The Elliott formula: from the Bethe–Salpeter equation to the absorption edge of a quantum well

Premises and conventions

A semiconductor in d = 3 or d = 2 dimensions has one valence band and one conduction band, with a direct gap Eg at k = 0. Both bands are isotropic, parabolic for all k and twofold spin degenerate. The temperature is zero, the valence band is full and the conduction band is empty. The photon momentum is set to zero, so light creates an electron and a hole of opposite wave vectors. Without interaction the pair has the energy Eg + ħ²k²/(2μ), where μ is its reduced mass.

We keep the resonant block of the Bethe–Salpeter equation (the Tamm–Dancoff approximation). Its kernel is the static direct attraction, screened by a constant relative permittivity ε. Overlaps of cell-periodic Bloch functions within a band are set to 1, and the electron–hole exchange term is left out. Levels have no lifetime width, and light acts in lowest order, through Fermi's golden rule. All results hold under these premises.

Units are SI. The elementary charge is e, the free-electron mass is m₀ and the photon energy is E = ħω. The normalisation volume V, an area for d = 2, is taken to infinity. The unit step function is Θ.

Problem 1. Reduce the Bethe–Salpeter equation to a hydrogen problem

The pair propagator, a matrix in k and k′, obeys G = G₀ + G₀KG with

G₀(k,k′) = δ_kk′ / [E − Eg − ħ²k²/(2μ) + i0],
K(k,k′) = −W(k − k′)/V.

Here W(k) is the d-dimensional Fourier transform of e²/(4πε₀εr). Find a differential equation for the poles of G.

Predict: the kernel depends on the difference k − k′. What kind of operator is it in real space?

Solution. Multiplying by G₀⁻¹ from the left and by G⁻¹ from the right gives G⁻¹ = G₀⁻¹ − K = E + i0 − H. Because the kernel is static, the Hermitian matrix H does not depend on E. The poles of G are therefore its eigenvalues E_λ:

[Eg + ħ²k²/(2μ)] A_λ(k) − (1/V) Σ_k′ W(k − k′) A_λ(k′) = E_λ A_λ(k).   (1)

Normalise by Σ_k |A_λ(k)|² = 1 and define the wave function of the electron–hole separation r,

φ_λ(r) = V^(−1/2) Σ_k A_λ(k) exp(ik·r),   (2)

which then also has unit norm. Under this transformation k² becomes −∇², and the convolution becomes multiplication by a local potential:

[−ħ²∇²/(2μ) − e²/(4πε₀εr)] φ_λ = (E_λ − Eg) φ_λ.

This is the Wannier equation. Introduce the exciton radius and the exciton Rydberg energy,

a = 4πε₀εħ²/(μe²),   Ry* = ħ²/(2μa²) = e²/(8πε₀εa).   (3)

We use these same definitions for d = 3 and d = 2. With ρ = r/a, w = (E − Eg)/Ry* and derivatives taken with respect to ρ, a state of energy E obeys

−∇²φ − (2/ρ)φ = wφ.   (4)

Problem 2. Find what light measures

Let p(k) be the interband momentum matrix element along the polarisation, the same for both spins. An edge is called allowed if p(0) = p₀ is not zero, and for such an edge we set p(k) = p₀. Express the absorption through the solutions of the Wannier equation, and evaluate it without the attraction.

Predict: light feeds every k with the same amplitude. Which point in r does such a sum select?

Solution. By (2), the amplitude for creating the state λ is

Σ_k A_λ*(k) p₀ = p₀ √V φ_λ*(0),

where a star on A or φ denotes complex conjugation. The sum selects r = 0, where electron and hole coincide.

A wave of electric field amplitude F has a vector potential of amplitude F/ω. The golden rule gives, for each spin, the rate

(2π/ħ) [eF/(2m₀ω)]² |p₀|² V |φ_λ(0)|² δ(E − E_λ).

Multiply by ħω and by 2 for spin, sum over λ, and divide by V and by the intensity n_b ε₀cF²/2, where n_b is a constant background refractive index. The result is

α(E) = C(E) D(E),   C(E) = 2πe²|p₀|²/(ε₀ n_b c m₀² ω),   (5)

D(E) = Σ_λ |φ_λ(0)|² δ(E − E_λ).   (6)

For d = 3, α is the absorption coefficient. For d = 2 it is the absorbed fraction of normally incident light, which we call η.

Without the attraction the states are plane waves with |φ(0)|² = 1/V, and D becomes the integral of δ(E − Eg − ħ²k²/(2μ)) over k with the measure dᵈk/(2π)ᵈ. With q = ka = √w, it vanishes below the gap and above it equals

D₀ = q/(4π²a³Ry*) for d = 3,   D₀ = 1/(4πa²Ry*) for d = 2.   (7)

The free edge is a square root in three dimensions and a step in two.

Problem 3. Find the bound levels

Solve (4) for w < 0, in a form that covers both dimensions and all angular momenta l. For d = 2, l is the magnitude of the angular quantum number.

Predict: which values of l can appear in (6)?

Solution. Write φ ∝ ρˡ u(ρ) Y, where the angular function Y is normalised to 1 over all directions and u(0) = 1. The factor ρˡ makes φ(0) vanish for l > 0, so an allowed edge shows the s states, l = 0, and no others.

The radial part of ∇² is ∂²/∂ρ² + [(d − 1)/ρ] ∂/∂ρ − l(l + d − 2)/ρ². Acting on ρˡu, its terms in 1/ρ² cancel and leave

u″ + (b/ρ)u′ + (2/ρ + w)u = 0,   b = d − 1 + 2l.   (8)

Dimension and angular momentum enter through the single number b. Put w = −1/ν² with ν > 0, t = 2ρ/ν and u = exp(−t/2) f(t). Then

t f″ + (b − t) f′ − (b/2 − ν) f = 0.

This is Kummer's equation. Its solution with f(0) = 1 is the confluent hypergeometric function M, so

u = exp(−ρ/ν) M(b/2 − ν, b, 2ρ/ν).   (9)

Unless its series terminates, M grows as exp(t) times a power, and u cannot be normalised. Termination requires b/2 − ν = −N with N = 0, 1, 2, …, so the levels are

E = Eg − Ry*/ν²,   ν = N + b/2.   (10)

For s states in three dimensions b = 2, and ν = n = 1, 2, 3, …

Problem 4. Find the weights of the lines

Normalise the bound states. Use M(−N, b, t) = L(t)/L(0), where L is the generalised Laguerre polynomial of degree N and order b − 1, with the known properties

L(0) = (N + b − 1)!/[N! (b − 1)!],
∫₀^∞ tᵇ exp(−t) L(t)² dt = (2N + b)(N + b − 1)!/N!.

Predict: by (10), the spacing of high levels shrinks as 1/n³. How must the weights fall if the absorption per unit energy is to stay finite and nonzero?

Solution. The radial measure ρ^(d−1) and the factor ρ^(2l) combine to ρᵇ. Substituting ρ = νt/2 and using 2N + b = 2ν gives

J = ∫₀^∞ ρᵇ u² dρ = (ν/2)^(b+1) · 2ν · N! [(b − 1)!]²/(N + b − 1)!.   (11)

The normalised state is

φ = a^(−d/2) J^(−1/2) ρˡ u(ρ) Y.   (12)

For s states in three dimensions, b = 2, N = n − 1 and Y² = 1/(4π). Then J = (n/2)³ · 2n/n = n³/4, and

|φₙ(0)|² = 1/(πa³n³).   (13)

The weights fall with the same power as the spacing. Their sum is ζ(3)/(πa³), where ζ is the Riemann zeta function, so the first line holds the share 1/ζ(3) = 0.832 of the total line weight.

Problem 5. Find the enhancement of the continuum

For w = q² > 0, find the factor S by which the attraction multiplies the spectral weight at the origin. For large t on the positive imaginary axis, with principal values of the powers, use the known asymptotic form

M(s, b, t) ≈ Γ(b) [exp(t) t^(s−b)/Γ(s) + (−t)^(−s)/Γ(b − s)].

Predict: these pairs are unbound. Does the attraction still change their probability of meeting?

Solution. Define

x = 1/q = √[Ry*/(E − Eg)].

The choice ν = −ix gives −1/ν² = q², so (9) becomes

u = exp(−iqρ) M(b/2 + ix, b, 2iqρ).

In the asymptotic form, t = 2qρ exp(iπ/2) and −t = 2qρ exp(−iπ/2). Each of the two powers then has the modulus (2qρ)^(−b/2) exp(−πx/2). After multiplication by exp(−iqρ) the two terms are complex conjugates, and they add up to

u ≈ B(x) (2qρ)^(−b/2) cos[qρ + x ln(2qρ) + χ],
B(x) = 2Γ(b) exp(−πx/2)/|Γ(b/2 + ix)|,

with a phase χ that does not depend on ρ. Removing the attraction from (8) amounts to setting x = 0 at fixed q.

Now enclose the pair in a sphere, or a circle, of large scaled radius Λ. To leading order in Λ the norm integral is J = B(x)² (2q)^(−b) Λ/2. The spacing of the permitted q tends to π/Λ with or without the attraction, because the logarithmic phase grows more slowly than qΛ. The density of levels is thus the same in both cases, while by (12) the weight of each level is proportional to 1/B². Hence

S(b, x) = B(0)²/B(x)² = exp(πx) |Γ(b/2 + ix)|²/Γ(b/2)².   (14)

For b = 2, the identity |Γ(1 + ix)|² = πx/sinh(πx) gives the Sommerfeld factor

S(2, x) = 2πx/[1 − exp(−2πx)].   (15)

Since 1 − exp(−y) < y for y > 0, this factor exceeds 1 at every energy above the gap. It tends to 1 far above the gap, where x → 0, and it diverges as 2πx at the edge.

Problem 6. Assemble the spectrum and cross the gap energy

Write down D(E) for an allowed edge in three dimensions. Compare its limit just above Eg with the mean over the lines just below Eg.

Predict: D₀ vanishes at the edge and S diverges there. Is their product zero, finite or infinite?

Solution. The continuum is D₀S. Since qx = 1, the square root in (7) cancels against the factor x in (15). Adding the lines (13) gives the Elliott formula, α = C(E)D(E) with

D(E) = [1/(πa³)] { Σₙ n⁻³ δ(E − Eg + Ry*/n²) + Θ(E − Eg)/(2Ry* [1 − exp(−2πx)]) },   (16)

where n = 1, 2, 3, … As E approaches Eg from above, x → ∞ and D tends to the finite value 1/(2πa³Ry*).

Below the gap, assign to the line ν the interval from Eg − Ry*/(ν − ½)² to Eg − Ry*/(ν + ½)². Successive intervals meet without overlap and accumulate at Eg. The width of one is

ΔE = 2νRy*/(ν² − ¼)².

Spreading a weight 1/(πaᵈν³) over this width gives the mean

⟨D⟩ = [1 − 1/(4ν²)]²/(2πaᵈRy*).   (17)

For d = 3 and ν = n → ∞ this tends to 1/(2πa³Ry*). The averaged lines and the continuum join continuously at Eg.

Problem 7. Treat a forbidden edge

In three dimensions let p(0) = 0, and take p(k) = g k_z with a constant g. Find the lines and the continuum.

Predict: the amplitude is now odd in k. Does the n = 1 line survive?

Solution. Carry out the sum Σ_k A_λ*(k) k_z over directions first. The Fourier transform preserves the angular function, so orthogonality selects the p states with Y = √[3/(4π)] cos θ, where θ is measured from the z axis. For them, differentiating (2) gives

Σ_k k_z A_λ(k) = −i√V ∂φ_λ/∂z at r = 0.

Thus (5) holds with |g|² in place of |p₀|², and (6) with |∂φ/∂z|² at the origin in place of |φ(0)|². Call this spectral function D_f.

For l = 1 we have b = 4 and ν = n = N + 2. The series starts at n = 2, so there is no line at Eg − Ry*. Equation (11) gives

J = (n/2)⁵ · 2n · 36/[n(n² − 1)] = 9n⁵/[4(n² − 1)].

Near the origin ρ cos θ = z/a and u → 1, so (12) yields

|∂φₙ/∂z|² = 3/(4πa⁵J) = (n² − 1)/(3πa⁵n⁵).   (18)

The free continuum is (7) times the angular mean of k_z², which is q²/(3a²). It equals q³/(12π²a⁵Ry*). From Γ(2 + ix) = (1 + ix)Γ(1 + ix), equation (14) gives S(4, x) = (1 + x²) S(2, x). Their product is

D_f = (1 + w)/(6πa⁵Ry* [1 − exp(−2πx)]) for E > Eg.   (19)

The weights (18) are those of (13) times (1 − 1/n²)/(3a²). By (17) their mean tends to 1/(6πa⁵Ry*), which is also the limit of (19) at Eg. The forbidden edge joins continuously as well.

Problem 8. Confine the pair to a quantum well

Model a semiconductor quantum well by one conduction subband and one valence subband. Take the limit of zero thickness, so that the attraction is e²/(4πε₀εr) with r in the plane. The well and its surroundings share ε and n_b. Now Eg is the separation of the subband edges, and p₀ includes the overlap of the two confinement functions. Find the absorbed fraction η(E) for an allowed transition.

Predict: the free edge is already a finite step. If the continuum is again to join the averaged lines, can its enhancement diverge?

Solution. The s states have d = 2 and l = 0, so b = 1. With n = N + 1, equation (10) gives

ν = n − ½,   Eₙ = Eg − Ry*/(n − ½)².   (20)

The lowest state is bound by 4Ry*, four times as much as in three dimensions at the same μ and ε. Equation (11) gives J = (ν/2)² · 2ν = ν³/2. With Y² = 1/(2π),

|φₙ(0)|² = 1/[πa²(n − ½)³].   (21)

The first line has 27 times the weight of the second. The sum of 1/(n − ½)³ is 8 times the sum of the inverse odd cubes, and so equals 7ζ(3). The first line therefore holds the share 8/[7ζ(3)] = 0.951 of the total line weight.

Predict again: use (17) and (7) to find the enhancement at the edge before computing any continuum state.

The weights (21) have the form assumed in (17), with d = 2. Dividing by the free step D₀ = 1/(4πa²Ry*) gives, for n ≥ 2,

⟨D⟩/D₀ = 2 [1 − 1/(4ν²)]²,   (22)

which tends to 2 as n → ∞.

The continuum follows independently from (14). With Γ(½)² = π and |Γ(½ + ix)|² = π/cosh(πx),

S(1, x) = exp(πx)/cosh(πx) = 2/[1 + exp(−2πx)] = 1 + tanh(πx).   (23)

This factor equals 2 in the limit E → Eg and falls monotonically towards 1 as E rises. Both sides of the edge give the same value.

For the absolute scale define Ep = 2|p₀|²/m₀ and the fine-structure constant α_f = e²/(4πε₀ħc). Since a²Ry* = ħ²/(2μ), the free step is D₀ = μ/(2πħ²), and (5) gives

η₀(E) = C(E)D₀ = 2πα_f (μ/m₀) Ep/(n_b E).   (24)

We use this expression as a prefactor on both sides of the gap. Dividing (21) by D₀ gives 4Ry*/(n − ½)³, so the Elliott formula of the quantum well is

η(E) = η₀(E) { Σₙ [4Ry*/(n − ½)³] δ(E − Eₙ) + 2Θ(E − Eg)/[1 + exp(−2πx)] }.   (25)

Problem 9. Evaluate the spectrum of a model well

Assume the model parameters μ = 0.05 m₀, ε = 13, n_b = 3.5, Eg = 1.5 eV and Ep = 10 eV. The numbers that follow belong to this model.

(a) Find the positions and areas of the first three lines.
(b) Follow the enhancement through the edge, and find where it has fallen to 3/2.
(c) Double ε, keeping the other parameters fixed.

Predict: in (c) the attraction is half as strong at a given separation. What happens to the absorption just above Eg?

Solution. (a) Equation (3) gives a = 13.8 nm and Ry* = 4.03 meV. By (25), the area ∫η dE of line n is η₀(Eₙ) · 4Ry*/(n − ½)³.

n = 1: binding energy 16.1 meV, position 1.4839 eV, area 0.569 meV.
n = 2: binding energy 1.79 meV, position 1.4982 eV, area 0.0209 meV.
n = 3: binding energy 0.644 meV, position 1.4994 eV, area 0.00450 meV.

In D, the first line carries as much weight as a stretch of the free step of width 32Ry* = 129 meV.

(b) Below the gap, the mean enhancement (22) is 1.580 for n = 2, 1.843 for n = 3 and 1.989 for n = 10. At the gap, (24) gives a free step of η₀(Eg) = 0.437 %, and the attraction doubles it to 0.873 %. Above the gap, (23) and (25) give:

E − Eg = Ry*: enhancement 1.996, η = 0.869 %.
E − Eg = 4Ry*: enhancement 1.917, η = 0.828 %.
E − Eg = 16Ry*: enhancement 1.656, η = 0.693 %.

The enhancement equals 3/2 when exp(−2πx) = 1/3, that is, at x = (ln 3)/(2π). This happens at

E − Eg = (2π/ln 3)² Ry* = 32.7 Ry* = 132 meV.

(c) By (3), Ry* is proportional to 1/ε², so it drops by a factor of 4, to 1.01 meV. The binding energies and the line weights 4Ry*/(n − ½)³ drop by the same factor, and the point of enhancement 3/2 moves to 32.9 meV above the gap. The prefactor (24) does not contain ε, and x → ∞ at the edge for any Ry* > 0. The strength of the attraction therefore sets the energy range of the enhancement, while the height at the edge stays at

η(Eg + 0) = 2η₀(Eg) = 0.873 %.

Both curves with attraction start from this same height, twice the free step, but the one with the weaker attraction falls towards η₀ sooner. The figure shows the continuum part of (25) for ε = 13 and ε = 26, with μ, n_b, Eg and Ep fixed at their model values, together with the free absorption (24), which declines as 1/E. The vertical lines mark where the enhancement has dropped to 3/2, at 132 meV and 32.9 meV above the gap, respectively.

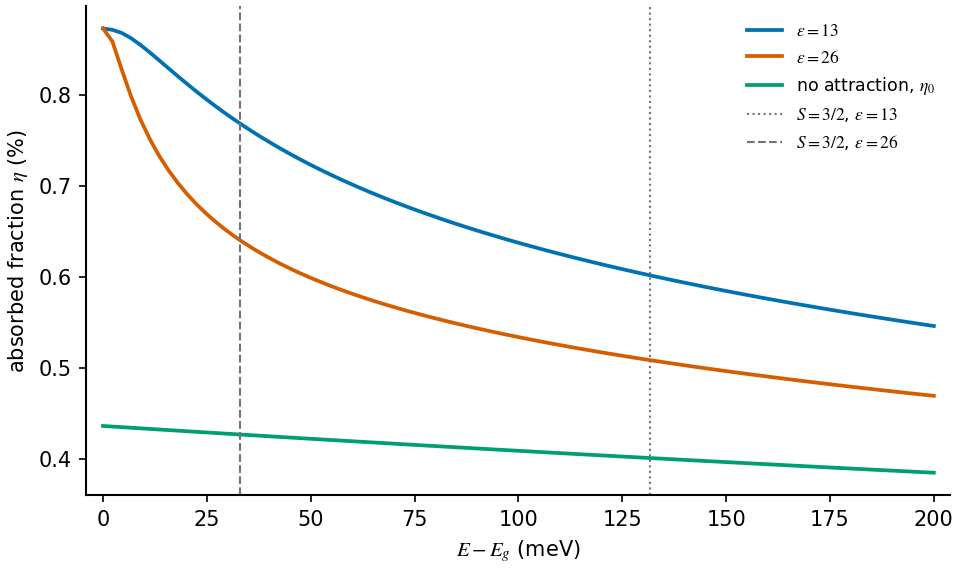

